# The thickness–bandwidth bound for a metal-backed absorber

A plane wave in vacuum falls at normal incidence on a stack of homogeneous, isotropic, linear layers. The stack fills $0<x<D$ and ends at $x=D$ on a perfect conductor. Layer $j$ has thickness $d_j$, relative permittivity $\varepsilon_j$ and relative permeability $\mu_j$. Fields vary in time as $e^{-i\omega t}$, and frequency is expressed by the vacuum wavenumber $k=\omega/c=2\pi/\lambda$. With $E=E_y$, $h=Z_0H_z$ and the vacuum impedance $Z_0=\mu_0c$, Maxwell's equations read

$$\frac{dE}{dx}=ik\mu\,h,\qquad \frac{dh}{dx}=ik\varepsilon\,E. \tag{1}$$

Both $E$ and $h$ are continuous at the interfaces between layers, and $E(D)=0$. The reflection coefficient $r$ is referred to the front face: for $x<0$ the fields are proportional to $E=e^{ikx}+re^{-ikx}$ and $h=e^{ikx}-re^{-ikx}$. Nothing is transmitted, so the absorptance at real $k$ is $A=1-|r|^2$.

The layers obey three premises.

- **P1, causality and regularity.** The functions $k\varepsilon_j(k)$ and $\mu_j(k)$ are analytic in the upper half-plane $\operatorname{Im}k>0$ and at every finite point of the real axis, $k=0$ included. This admits a conductor of conductivity $\sigma$, for which $\varepsilon=\varepsilon_b+iZ_0\sigma/k$ with a background permittivity $\varepsilon_b$. It also makes the static permeability $\mu_{s,j}=\mu_j(0)$ finite.
- **P2, passivity.** $\operatorname{Im}(k\varepsilon_j)\ge0$ and $\operatorname{Im}(k\mu_j)\ge0$ for $\operatorname{Im}k\ge0$.
- **P3, real fields.** $\varepsilon_j(-k^*)=\varepsilon_j(k)^*$ and $\mu_j(-k^*)=\mu_j(k)^*$. In particular, $\mu_{s,j}$ is real.

The problems relate the two lengths

$$I=\left|\int_0^\infty\ln|r(\lambda)|\,d\lambda\right|,\qquad L=\sum_j\mu_{s,j}\,d_j. \tag{2}$$

## Problem 1. Analyticity of the reflection coefficient

Show that $r(k)$ is analytic and obeys $|r|\le1$ in the upper half-plane and on the real axis, and that $r(-k^*)=r(k)^*$. Extend the result to a stack that contains thin conducting sheets.

**Solution.** Integrating (1) across one layer expresses the fields at its front through those at its back:

$$\begin{pmatrix}E\\h\end{pmatrix}_{\rm front}=\begin{pmatrix}\cos\theta&-ik\mu d\,\dfrac{\sin\theta}{\theta}\\ -ik\varepsilon d\,\dfrac{\sin\theta}{\theta}&\cos\theta\end{pmatrix}\begin{pmatrix}E\\h\end{pmatrix}_{\rm back},\qquad\theta^2=(k\varepsilon)(k\mu)d^2. \tag{3}$$

The matrix has determinant 1. Both $\cos\theta$ and $\sin\theta/\theta$ are entire functions of $\theta^2$, so no branch of a square root has to be chosen, and the entries are analytic wherever $k\varepsilon$ and $k\mu$ are.

Start from $E(D)=0$, $h(D)=1$ and multiply the matrices of all layers. The resulting values $E_0(k)$ and $h_0(k)$ at $x=0$ are analytic by P1. Matching them to the vacuum fields gives $E_0/h_0=(1+r)/(1-r)$, that is,

$$r=\frac{E_0-h_0}{E_0+h_0}. \tag{4}$$

To control the denominator, use (1) at complex $k$ to find

$$\frac{d}{dx}\operatorname{Re}(Eh^*)=-\operatorname{Im}(k\mu)\,|h|^2-\operatorname{Im}(k\varepsilon)\,|E|^2 .$$

Integrate from 0 to $D$ and use $E(D)=0$. By P2,

$$|E_0+h_0|^2-|E_0-h_0|^2=4\operatorname{Re}(E_0h_0^*)=4\int_0^D\left[\operatorname{Im}(k\mu)|h|^2+\operatorname{Im}(k\varepsilon)|E|^2\right]dx\ge0 .$$

If $E_0+h_0$ vanished, this inequality would force $E_0-h_0$ to vanish too, and hence $E_0=h_0=0$. A matrix of determinant 1 cannot map the vector $(0,1)$ to zero. The denominator of (4) therefore has no zero, $r$ is analytic, and the same inequality gives $|r|\le1$.

By P3, the complex conjugate of (1) is the same system at wavenumber $-k^*$, with the same values at $x=D$. Hence $r(-k^*)=r(k)^*$, and $|r|$ is an even function on the real axis.

A conducting sheet is the limit of a film whose thickness $d_f$ tends to zero at fixed dimensionless conductance $g=Z_0\sigma d_f$. In this limit $\theta\to0$ and $-ik\varepsilon d_f\to g$, so (3) becomes

$$E_{\rm front}=E_{\rm back},\qquad h_{\rm front}=h_{\rm back}+gE_{\rm back}. \tag{5}$$

This map is independent of $k$, has determinant 1 and adds $g|E|^2\ge0$ to $\operatorname{Re}(E_0h_0^*)$. Every step above holds with such sheets included.

## Problem 2. The long-wavelength limit

Expand $r$ to first order in $k$. Show that the integral in (2) converges at large $\lambda$.

**Solution.** At $k=0$ the product $k\mu$ vanishes, so the first equation of (1) makes $E$ constant. Since $E(D)=0$, the electric field is zero throughout the stack. The second equation of (1), together with (5), then gives $h=1$ throughout, even in conducting layers, where $k\varepsilon$ has a nonzero limit.

The solution depends analytically on $k$, so $h(x)=1+O(k)$. Integrating the first equation of (1) once more gives

$$E_0=-ik\int_0^D\mu\,h\,dx=-ikL+O(k^2),\qquad h_0=1+O(k).$$

Insert this in (4), written as $r=-(1-E_0/h_0)/(1+E_0/h_0)$:

$$r(k)=-\left(1+2ikL\right)+O(k^2). \tag{6}$$

Permittivities and conductivities are absent from the first-order term because they multiply $E$, which itself is of order $k$. A sheet has zero thickness and adds nothing to $L$.

Define on the real axis

$$\Lambda(k)=-\ln|r(k)|\ge0 .$$

The first-order term in (6) is imaginary for real $k$, so $|r|^2=1+O(k^2)$ and $\Lambda=O(\lambda^{-2})$. The integral therefore converges at large $\lambda$. Since $|d\lambda|=2\pi\,dk/k^2$, it can be written

$$I=\int_0^\infty\Lambda\,d\lambda=2\pi\int_0^\infty\frac{\Lambda(k)}{k^2}\,dk. \tag{7}$$

## Problem 3. A dispersion relation that allows for zeros

Let $k_m=\xi_m+i\eta_m$, with $\eta_m>0$, be the zeros of $r$ in the open upper half-plane, repeated according to multiplicity. Show that there is a length $\ell\ge0$ such that, for $\kappa>0$,

$$-\ln|r(i\kappa)|=2\ell\kappa+\sum_m\operatorname{artanh}\frac{2\kappa\eta_m}{|k_m|^2+\kappa^2}+\frac{2\kappa}{\pi}\int_0^\infty\frac{\Lambda(q)}{q^2+\kappa^2}\,dq. \tag{8}$$

**Solution.** The function $\ln|r|$ is singular at each zero, so the zeros are divided out first. The factor

$$b_m(k)=\frac{k-k_m}{k-k_m^*}$$

vanishes at $k_m$, has modulus 1 on the real axis and has modulus below 1 above it.

Blaschke's theorem applies to a function that is analytic and bounded by 1 in the upper half-plane and is not identically zero. Problem 1 and the value $r(0)=-1$ establish these conditions. The theorem states that

$$\sum_m\frac{\eta_m}{1+|k_m|^2}<\infty, \tag{9}$$

that the product $B$ of the factors $b_m$, each multiplied by a suitable constant phase, converges, and that $r/B$ is analytic, free of zeros and bounded by 1. Consequently $U=-\ln|r/B|$ is a nonnegative harmonic function in the upper half-plane.

By the Herglotz representation theorem, such a function is the sum of a nonnegative multiple of $\operatorname{Im}k$ and the Poisson integral of a nonnegative measure on the real axis. Here $r$ is analytic on that axis, so its zeros do not accumulate at any finite real point, and $B$ is continuous there with $|B|=1$. Thus $U$ tends continuously to $\Lambda$, except at isolated real zeros of $r$. At those points it has integrable logarithmic singularities, which carry no point mass. The measure is therefore $\Lambda(q)\,dq$, and

$$U(k)=2\ell\operatorname{Im}k+\frac{\operatorname{Im}k}{\pi}\int_{-\infty}^{\infty}\frac{\Lambda(q)}{|q-k|^2}\,dq,\qquad\ell\ge0 .$$

The first term corresponds to a factor $e^{2ik\ell}$ in $r$. This factor is a pure delay and leaves $|r|$ unchanged on the real axis.

Now put $k=i\kappa$. Because $\Lambda$ is even, the integral folds onto the positive axis and gives the last term of (8). Each zero contributes

$$-\ln|b_m(i\kappa)|=\frac12\ln\frac{|k_m|^2+\kappa^2+2\kappa\eta_m}{|k_m|^2+\kappa^2-2\kappa\eta_m}=\operatorname{artanh}\frac{2\kappa\eta_m}{|k_m|^2+\kappa^2}.$$

Adding the pieces according to $-\ln|r|=U-\ln|B|$ gives (8).

All terms on the right of (8) are nonnegative, so $|r(i\kappa)|\le e^{-2\ell\kappa}$. It follows that $\ell=0$ whenever $r(i\kappa)$ has a nonzero limit as $\kappa\to\infty$.

## Problem 4. The sum rule and the Rozanov bound

(a) Derive a sum rule for $I$ from the limit $\kappa\to0$ of (8). Deduce an upper bound on $I$ and the condition for equality.

(b) Find a lower bound on $L$ for a stack that has $|r|\le\rho$, with $0<\rho<1$, throughout a band $\lambda_a\le\lambda\le\lambda_b$.

**Solution.** (a) Divide (8) by $2\kappa$. By (6), $|r(i\kappa)|=1-2\kappa L+O(\kappa^2)$, so the left side tends to $L$.

The integrand $\Lambda/(q^2+\kappa^2)$ increases as $\kappa$ decreases. By monotone convergence and (7), the last term tends to

$$\frac{1}{\pi}\int_0^\infty\frac{\Lambda(q)}{q^2}\,dq=\frac{I}{2\pi^2}.$$

For the sum, note that $r(0)=-1$ keeps the zeros away from the origin: $|k_m|\ge k_0$ for some $k_0>0$. For $\kappa\le k_0/4$ the argument $X$ of each inverse hyperbolic tangent is at most $1/2$, and then $\operatorname{artanh}X\le2X$. After division by $2\kappa$, term $m$ is at most $2\eta_m/|k_m|^2$. These majorants have a finite sum, by (9) and $|k_m|\ge k_0$. Dominated convergence allows the limit to be taken term by term, and term $m$ tends to $\eta_m/|k_m|^2$.

Collecting the limits gives $L=\ell+S+I/(2\pi^2)$, or

$$I=2\pi^2\,(L-\ell-S),\qquad S=\sum_m\frac{\operatorname{Im}k_m}{|k_m|^2}. \tag{10}$$

Both $\ell$ and $S$ are nonnegative. This proves the Rozanov bound for a stack that obeys P1–P3, lies on a perfect conductor and is lit at normal incidence:

$$\boxed{\;\left|\int_0^\infty\ln|r(\lambda)|\,d\lambda\right|\le2\pi^2\sum_j\mu_{s,j}\,d_j\;} \tag{11}$$

Each zero in the open upper half-plane makes a strictly positive contribution to $S$. Equality in (11) therefore holds only if $r$ has no such zero. It holds if and only if, in addition, $\ell=0$. Zeros on the real axis do not enter $S$ and are compatible with equality.

(b) Inside the band $\Lambda\ge\ln(1/\rho)$, and outside it $\Lambda\ge0$. Hence $I\ge(\lambda_b-\lambda_a)\ln(1/\rho)$. With the guaranteed absorptance $A_0=1-\rho^2$, the bound (11) gives

$$L\ge L_{\min}=\frac{\lambda_b-\lambda_a}{2\pi^2}\ln\frac1\rho=\frac{\lambda_b-\lambda_a}{4\pi^2}\ln\frac{1}{1-A_0}. \tag{12}$$

For nonmagnetic layers $L$ is the total thickness $D$. No choice of permittivities, conductivities or number of layers within P1–P3 meets the specification with a total thickness below $L_{\min}$.

## Problem 5. A reflection coefficient without zeros

A single layer of thickness $d$ has

$$\varepsilon=\mu=1+\frac{\chi}{1-ika},$$

with a positive number $\chi$ and a positive length $a$. Compute $I$ directly, and decide whether the absence of zeros is sufficient for equality in (11).

**Solution.** The pole of $\mu$ lies at $k=-i/a$, in the lower half-plane, so P1 holds. P3 holds by inspection. P2 follows from

$$\operatorname{Im}(k\mu)=\operatorname{Im}k+\chi\,\frac{\operatorname{Im}k+a|k|^2}{|1-ika|^2}.$$

In (3) we may take $\theta=k\mu d$, which gives $E_0=-i\sin\theta$ and $h_0=\cos\theta$. Then (4) becomes

$$r=-e^{2ik\mu d}=-e^{2ikd}\exp\frac{2ik\chi d}{1-ika}.$$

This function has no zeros, so $S=0$. On the real axis $\Lambda=2d\operatorname{Im}(k\mu)=2\chi d\,ak^2/(1+a^2k^2)$, and (7) gives

$$I=4\pi\chi d\int_0^\infty\frac{a\,dk}{1+a^2k^2}=2\pi^2\chi d .$$

The static permeability is $1+\chi$, so the right side of (11) is $2\pi^2(1+\chi)d$. The inequality is strict, and (10) identifies the deficit as $\ell=d$, which is the delay factor $e^{2ikd}$ displayed in $r$. The absence of zeros in the open upper half-plane is thus necessary for equality but not sufficient.

## Problem 6. A resistive sheet on a dielectric spacer

A sheet of conductance $g>0$ lies on a nonmagnetic, lossless spacer of thickness $d$ and constant refractive index $n\ge1$, backed by the perfect conductor.

(a) Locate the zeros of $r$ and evaluate $I$ from the sum rule.

(b) Confirm the result by integrating along the real axis.

**Solution.** (a) Here $L=d$ and $\theta=nkd$. Equations (3) and (5) give $E_0=-(i/n)\sin\theta$ and $h_0=\cos\theta+gE_0$. With $w=e^{2i\theta}$, equation (4) becomes

$$r=\frac{1-g-in\cot\theta}{1+g+in\cot\theta}=-\frac{(n-1+g)+(n+1-g)\,w}{(n+1+g)+(n-1-g)\,w}. \tag{13}$$

The open upper half of the $k$ plane maps onto $0<|w|<1$. As $k\to i\infty$, $w\to0$ and $r$ tends to $-(n-1+g)/(n+1+g)$. This limit is not zero, so $\ell=0$ by Problem 3.

The numerator of (13) vanishes where $(n+1-g)\,w=-(n-1+g)$. Since

$$(n+1-g)^2-(n-1+g)^2=4n(1-g),$$

this equation has a solution with $|w|<1$ if and only if $g<1$.

For $g\ge1$ there is no zero in the open upper half-plane. Then $S=0$ and $I=2\pi^2d$, so the bound is attained. At $g=1$ the zeros lie on the real axis, at $w=-1$, where the absorption is total.

For $g<1$ the zeros are at $w=-e^{-b}$, that is, at

$$k_m=\frac{(2m+1)\pi+ib}{2nd},\qquad b=\ln\frac{n+1-g}{n-1+g}>0,$$

with $m$ running over all integers. The partial-fraction expansion of the hyperbolic tangent gives

$$S=2nd\sum_{m=-\infty}^{\infty}\frac{b}{(2m+1)^2\pi^2+b^2}=nd\tanh\frac b2 .$$

From the definition of $b$, $\tanh(b/2)=(e^b-1)/(e^b+1)=(1-g)/n$. Hence $S=(1-g)d$, and the two cases combine into

$$S=d\max(1-g,0),\qquad I=2\pi^2d\,\min(g,1). \tag{14}$$

The refractive index has dropped out of both quantities.

(b) For real $\theta$, equation (13) gives

$$|r|^2=\frac{(1-g)^2+n^2\cot^2\theta}{(1+g)^2+n^2\cot^2\theta}. \tag{15}$$

Thus $\Lambda$ is even in $\theta$ and has period $\pi$. Fold the integral (7) onto half a period by means of $\sum_m(\theta+m\pi)^{-2}=1/\sin^2\theta$:

$$I=2\pi nd\int_0^\infty\frac{\Lambda}{\theta^2}\,d\theta=2\pi nd\int_0^{\pi/2}\frac{\Lambda}{\sin^2\theta}\,d\theta. \tag{16}$$

The substitution $v=n\cot\theta$ turns this into

$$I=\pi d\int_0^\infty\ln\frac{(1+g)^2+v^2}{(1-g)^2+v^2}\,dv .$$

For $p,s\ge0$ we have $\int_0^\infty\ln[(p^2+v^2)/(s^2+v^2)]\,dv=\pi(p-s)$, because the integral vanishes at $p=s$ and its derivative with respect to $p>0$ is $\pi$. Therefore $I=\pi^2d\,(1+g-|1-g|)$, which equals (14).

## Problem 7. The absorption band of the sheet absorber

For the structure of Problem 6, find the peak absorptance and the band of longest wavelengths in which $|r|\le\rho$. Which conductance makes this band widest at fixed $n$ and $d$?

**Solution.** By (15),

$$A=\frac{4g}{(1+g)^2+n^2\cot^2\theta}.$$

The peaks lie at $\cot\theta=0$ and have the height $A_{\max}=4g/(1+g)^2$. The peak of longest wavelength is at $\theta=\pi/2$, where $\lambda=4nd$.

Clearing the denominator of (15) turns the condition $|r|^2\le\rho^2$ into $n^2\cot^2\theta\le u^2$, with

$$u^2=\frac{\rho^2(1+g)^2-(1-g)^2}{1-\rho^2}=\frac{4\rho^2}{(1-\rho^2)^2}-(g-g_*)^2,\qquad g_*=\frac{1+\rho^2}{1-\rho^2}. \tag{17}$$

A band of nonzero width exists when $u^2>0$, that is, for

$$\frac{1-\rho}{1+\rho}<g<\frac{1+\rho}{1-\rho}.$$

Take $u>0$ and define $\theta_e=\arctan(n/u)$. The first band is $\theta_e\le\theta\le\pi-\theta_e$. Since $\lambda=2\pi nd/\theta$, its edges are

$$\lambda_-=\frac{2\pi nd}{\pi-\theta_e},\qquad\lambda_+=\frac{2\pi nd}{\theta_e}. \tag{18}$$

The band widens as $u$ grows. By (17) it is widest at $g=g_*$, where $\theta_e$ takes its smallest value,

$$\theta_*=\arctan\frac{n(1-\rho^2)}{2\rho}. \tag{19}$$

Because $g_*>1$, the widest band belongs to a structure that attains equality in (11). Equality by itself does not guarantee a band: for $g>(1+\rho)/(1-\rho)$ the integral is still $2\pi^2d$, while $|r|>\rho$ at every wavelength.

## Problem 8. Chromium on silica on gold

An infrared absorber consists of a chromium film of thickness $d_f$ = 6 nm on a silica spacer of thickness $d$ = 620 nm on gold. It is to absorb at least the fraction $A_0$ = 0.9 of the incident power from $\lambda_a$ = 3 µm to $\lambda_b$ = 5 µm.

Describe it by the following model. The gold is assumed to be a perfect conductor, and both layers are assumed to be nonmagnetic. The spacer is assumed to be lossless, with an assumed constant index $n$ = 1.5. The film has an assumed constant conductivity $\sigma$ = 5 × 10⁵ S/m. All results below are those of this model.

(a) Without using $n$ or $\sigma$, bound $I$, the bandwidth at the level $A_0$, and the thickness that the specification requires.

(b) Treat the film as a sheet. Find $S$, $I$ and the absorption band for the given film and for films of 3 nm and 9 nm.

(c) For the given film, divide $I$ into the parts that lie below, inside and above the specified band.

(d) Find the thinnest spacer of index $n$ with which a single sheet meets the specification.

**Solution.** (a) For nonmagnetic layers, $L=d+d_f$ = 626 nm. The bound (11) limits $I$ to $2\pi^2L$ = 12.36 µm. By (12), a band with $A\ge A_0$ can be no wider than

$$\frac{4\pi^2L}{\ln[1/(1-A_0)]},$$

which is 10.7 µm. Conversely, the specified band requires a total thickness of at least $L_{\min}$ = 117 nm. These three limits hold for any dispersion and loss of the film and the spacer that obey P1–P3, given nonmagnetic layers on a perfect conductor.

(b) In the sheet limit $L=d$, and the right side of (11) is $2\pi^2d$ = 12.24 µm. The conductance $g=Z_0\sigma d_f$ equals 1 at the film thickness $1/(Z_0\sigma)$ = 5.31 nm. The first absorption peak lies at $4nd$ = 3.72 µm for all three films. With $\rho=\sqrt{1-A_0}$ = 0.316, equations (14), (17) and (18) give the following values.

| $d_f$ (nm) | $g$ | $S$ (nm) | $I$ (µm) | $A_{\max}$ | $\lambda_-$ (µm) | $\lambda_+$ (µm) |
|---|---|---|---|---|---|---|
| 3 | 0.565 | 270 | 6.92 | 0.923 | 3.37 | 4.16 |
| 6 | 1.13 | 0 | 12.24 | 0.996 | 2.91 | 5.14 |
| 9 | 1.70 | 0 | 12.24 | 0.933 | 3.07 | 4.72 |

The thinnest film has $g<1$. Its reflection coefficient has zeros in the upper half-plane, and $I$ reaches the fraction $g$ = 0.565 of the bound. The other two films have $g>1$ and attain the bound. They share the same $I$ but distribute it differently over wavelength: the band of the 6 nm film covers the specified one, whereas the band of the 9 nm film, like that of the 3 nm film, falls short at both ends.

Where in the spectrum does each film place its share of the bound? The figure shows $\Lambda=-\ln|r|$ from (15), whose area over all wavelengths is $I$, for the three films at $d$ = 620 nm and $n$ = 1.5, leaving out the narrower peaks at $\lambda<2nd$. Only the 6 nm film stays above the required level $\ln(1/\rho)$ = 1.15 from $\lambda_a$ to $\lambda_b$; the 9 nm film has the same total area but a lower peak and a higher long-wavelength tail, and the 3 nm film lies below both.

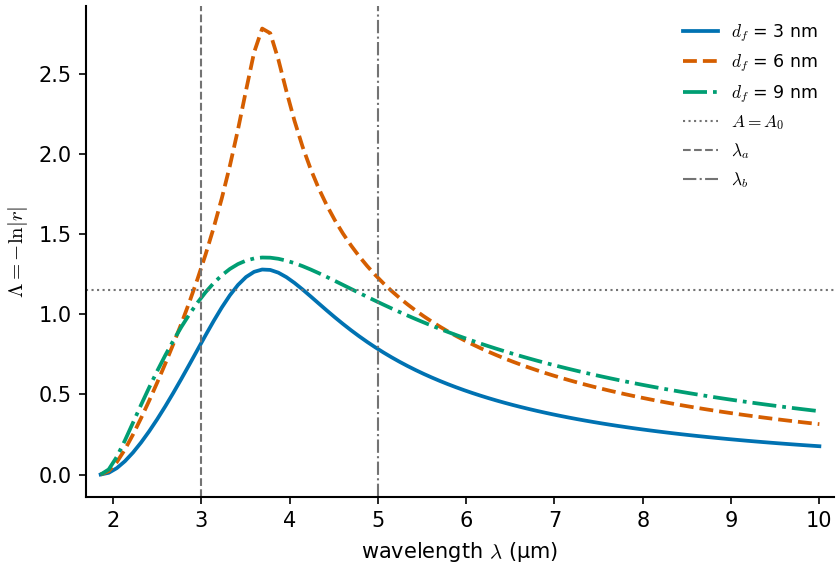

(c) The wavelengths $\lambda_b$ and $\lambda_a$ correspond to $\theta_b=2\pi nd/\lambda_b$ = 1.17 and $\theta_a=2\pi nd/\lambda_a$ = 1.95. Integrate the first form of (16) numerically over $0<\theta<\theta_b$ and over $\theta_b<\theta<\theta_a$, with $\Lambda$ from (15). The remainder of $2\pi^2d$ is the short-wavelength part.

| Range | Part of $I$ (µm) | Share of $I$ (%) |
|---|---|---|
| $\lambda<\lambda_a$ | 2.02 | 16.5 |
| $\lambda_a<\lambda<\lambda_b$ | 3.86 | 31.5 |
| $\lambda>\lambda_b$ | 6.36 | 52.0 |

The specification itself calls for $(\lambda_b-\lambda_a)\ln(1/\rho)$ = 2.30 µm, which is 18.8 % of $I$. Since this stack attains equality in (11), the reciprocal of that share is the ratio $d/L_{\min}$ = 5.32. The excess thickness is accounted for by absorption beyond the required level inside the band and by absorption outside it. The largest single part is the tail at $\lambda>\lambda_b$.

(d) By Problem 7, any wavelength with $|r|\le\rho$ has $\theta\ge\theta_e\ge\theta_*$. Applied at $\lambda_b$, this requires

$$d\ge d_*=\frac{\lambda_b\,\theta_*}{2\pi n}.$$

Equation (19) gives $\theta_*$ = 1.13, so $d_*$ = 601 nm. At this spacer thickness the long-wavelength edge reaches $\lambda_b$ when $g=g_*$ = 1.22, which corresponds to a film of 6.49 nm. The short-wavelength edge is then $\lambda_b\theta_*/(\pi-\theta_*)$ = 2.82 µm. It lies below $\lambda_a$, so the specification is met.

The thinnest single-sheet absorber of the model thus has a spacer of 601 nm. Its reflection coefficient has no zeros in the upper half-plane and satisfies (11) with equality. Its thickness is 5.15 times the lower limit of 117 nm that (12) sets for every passive nonmagnetic stack on a perfect conductor with this specification.